# Beam energy and nuclear charge from the spin of scattered electrons

**Lecturer:** Electrons of unknown kinetic energy $T$ and longitudinal polarisation $P$ scatter off nuclei of unknown charge number $Z>0$. The model is single scattering by a fixed, unscreened point charge, $V=-Z\alpha/|\mathbf x|$, in first Born approximation. Here $\hbar=c=1$, $\alpha$ is the fine-structure constant, and longitudinal polarisation means $\langle\boldsymbol\sigma\cdot\mathbf n\rangle$, with $\mathbf n$ the direction of flight. These readings were made for the exercise from that model.

| Quantity | Angle | Reading |
|---|---|---|
| Final longitudinal polarisation $a$ | $\theta_1$ = 30° | 0.696 ± 0.002 |
| Final longitudinal polarisation $b$ | $\theta_2$ = 90° | 0.0157 ± 0.0004 |
| Differential cross section $S$ | $\theta_2$ | (0.185 ± 0.005) pm²/sr |

The errors are independent standard errors. Each polarisation has a further independent angle error $\Delta\theta$ = 0.02°; the angle error of $S$ is already included. Find $T$, $P$ and $Z$.

**Student:** The potential contains no spin operator. The spin should stay fixed in space, giving $P'=P\cos\theta$ at any energy.

**Lecturer:** Then $b$ would vanish. The spin enters through the lower components of the Dirac spinor. With electron mass $m$, energy $E=m+T$ and momentum $p=\sqrt{E^2-m^2}$,

$$u=\begin{pmatrix}\sqrt{E+m}\,\chi\\ \sqrt{E-m}\,\boldsymbol\sigma\cdot\mathbf n\,\chi\end{pmatrix},\qquad \chi^\dagger\chi=1 .$$

The Born amplitude is $f=Z\alpha\,u'^\dagger u/q^2$, where $q=2p\sin(\theta/2)$. Take $\mathbf n=\hat{\mathbf z}$ and $\mathbf n'=(\sin\theta,0,\cos\theta)$. Since $(\boldsymbol\sigma\cdot\mathbf n')\sigma_z=e^{-i\theta\sigma_y}$,

$$u'^\dagger u=\chi'^\dagger M\chi,\qquad M=(E+m)+(E-m)e^{-i\theta\sigma_y}.$$

The outgoing helicity states are the incoming ones multiplied by $e^{-i\theta\sigma_y/2}$, so the helicity amplitudes are proportional to the elements of

$$e^{i\theta\sigma_y/2}M=2E\cos\frac\theta2+2im\,\sigma_y\sin\frac\theta2 .$$

Helicity conservation and flip therefore have magnitudes in the ratio $\cos(\theta/2):(m/E)\sin(\theta/2)$.

**Student:** With flips, couldn't the collision itself create the polarisation $b$?

**Lecturer:** No. That matrix equals $Ae^{i\varphi\sigma_y/2}$, with

$$A^2=4\left(E^2\cos^2\frac\theta2+m^2\sin^2\frac\theta2\right),\qquad \tan\frac\varphi2=\frac mE\tan\frac\theta2 .$$

Hence $M=Ae^{-i\delta\sigma_y/2}$ rotates the spin by $\delta=\theta-\varphi$, in the same sense as the momentum. A rotation leaves an unpolarised beam unpolarised, and $d\sigma/d\Omega=(Z\alpha A/q^2)^2$ is independent of $P$. A spin initially along the beam ends at the angle $\varphi$ to $\mathbf n'$, so

$$P'=P\cos\varphi=P\left[1-\frac{2m^2\sin^2(\theta/2)}{E^2\cos^2(\theta/2)+m^2\sin^2(\theta/2)}\right]=P\,\frac{\cos\theta+r}{1+r\cos\theta},$$

where $r=(E^2-m^2)/(E^2+m^2)$. Your fixed spin is the limit $r\to0$.

**Student:** At a right angle that gives $b=Pr$. I can't tell a slow beam from a weakly polarised one.

**Lecturer:** Use $a$ as well. Put $C=\cos\theta_1$ and eliminate $P=b/r$:

$$aCr^2+(a-b)r-bC=0 .$$

For $a>b>0$ the left side is negative at $r=0$ and positive at $r=1$, so exactly one root lies between:

$$r=\frac{\sqrt{(a-b)^2+4abC^2}-(a-b)}{2aC}.$$

Then $\gamma=E/m=\sqrt{(1+r)/(1-r)}$ and $T=m(\gamma-1)$. With $r_e=\alpha/m$, the cross section at a right angle is $S=Z^2r_e^2(1-r)/(4r^2)$, so

$$Z=\frac{2r}{r_e}\sqrt{\frac{S}{1-r}} .$$

The data give $r$ = 0.0196, $P$ = 0.799, $T$ = 10.1 keV and $Z$ = 6.06. At $\theta_2$, $\sin\delta=r$: the momentum turns through a right angle, the spin through 1.13°.

**Student:** Then a fixed spin and a detector misplaced by 1.13° would fake the whole of $b$.

**Lecturer:** They would, but that is 56 times the stated angle error. Propagate all errors to first order. The slope

$$\frac{\partial P'}{\partial\theta}=-\frac{P(1-r^2)\sin\theta}{(1+r\cos\theta)^2}$$

turns $\Delta\theta$ into a polarisation error. Adding it in quadrature gives $\Delta a$ = 0.0020 and $\Delta b$ = 0.00049. Logarithmic differentiation of the two polarisations yields

$$\frac{da}a=\frac{dP}P+k\frac{dr}r,\qquad \frac{db}b=\frac{dP}P+\frac{dr}r,\qquad k=\frac{r(1-C^2)}{(C+r)(1+rC)},$$

with $k$ = 0.0055. Solving,

$$\frac{dr}r=\frac{db/b-da/a}{1-k},\qquad \frac{dP}P=\frac{da/a-k\,db/b}{1-k}.$$

The formulas for $T$ and $Z$ give

$$\frac{dT}T=\frac{(\gamma+1)(\gamma^2+1)}{4\gamma}\frac{dr}r,\qquad \frac{dZ}Z=\frac{dS}{2S}+\frac{2-r}{2(1-r)}\frac{dr}r .$$

Independent terms add in quadrature, so $r$ has a relative error of 3.1%, and

- $P$ = 0.799 ± 0.002,
- $T$ = (10.1 ± 0.3) keV,
- $Z$ = 6.06 ± 0.21.

**Student:** Why is $P$ known to 0.3% and $T$ to just 3%, from the same two readings?

**Lecturer:** The relative error of $b$, 3.1%, enters $P$ multiplied by $k$, but enters $T$ with a factor close to one. For $T\ll m$ we have $r\approx T/m$, so $b\approx PT/m$. The error of $b$ alone then contributes $m\,\Delta b/P$ = 0.31 keV to the error of $T$, against 0.32 keV in total.

The different errors of $P$ and $T$ reflect how $P'$ depends on energy, plotted here at $\theta_1$ = 30° and $\theta_2$ = 90° with $P$ = 0.799 held fixed. Near the inferred $T$ = 10.1 keV the curve for $\theta_1$ is almost flat, so $a$ fixes $P$, while the curve for $\theta_2$ follows $PT/m$, so $b$ then fixes $T$. For $T\gg m$ helicity is conserved and both curves approach $P$, so the two readings would say little about the energy.

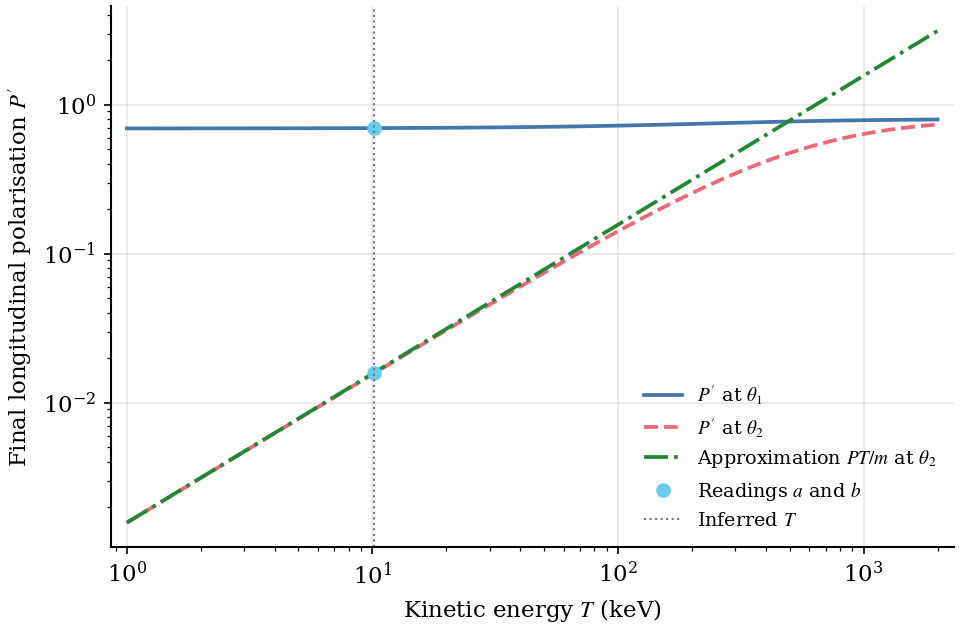

**Student:** And $Z$ inherits that error through $r$. Can you still name the element?

**Lecturer:** Yes, that contribution is included. The value $Z=6$ lies within one standard error, while 5 and 7 each lie more than four away. Within the model, the data describe electrons of about 10 keV scattered by carbon.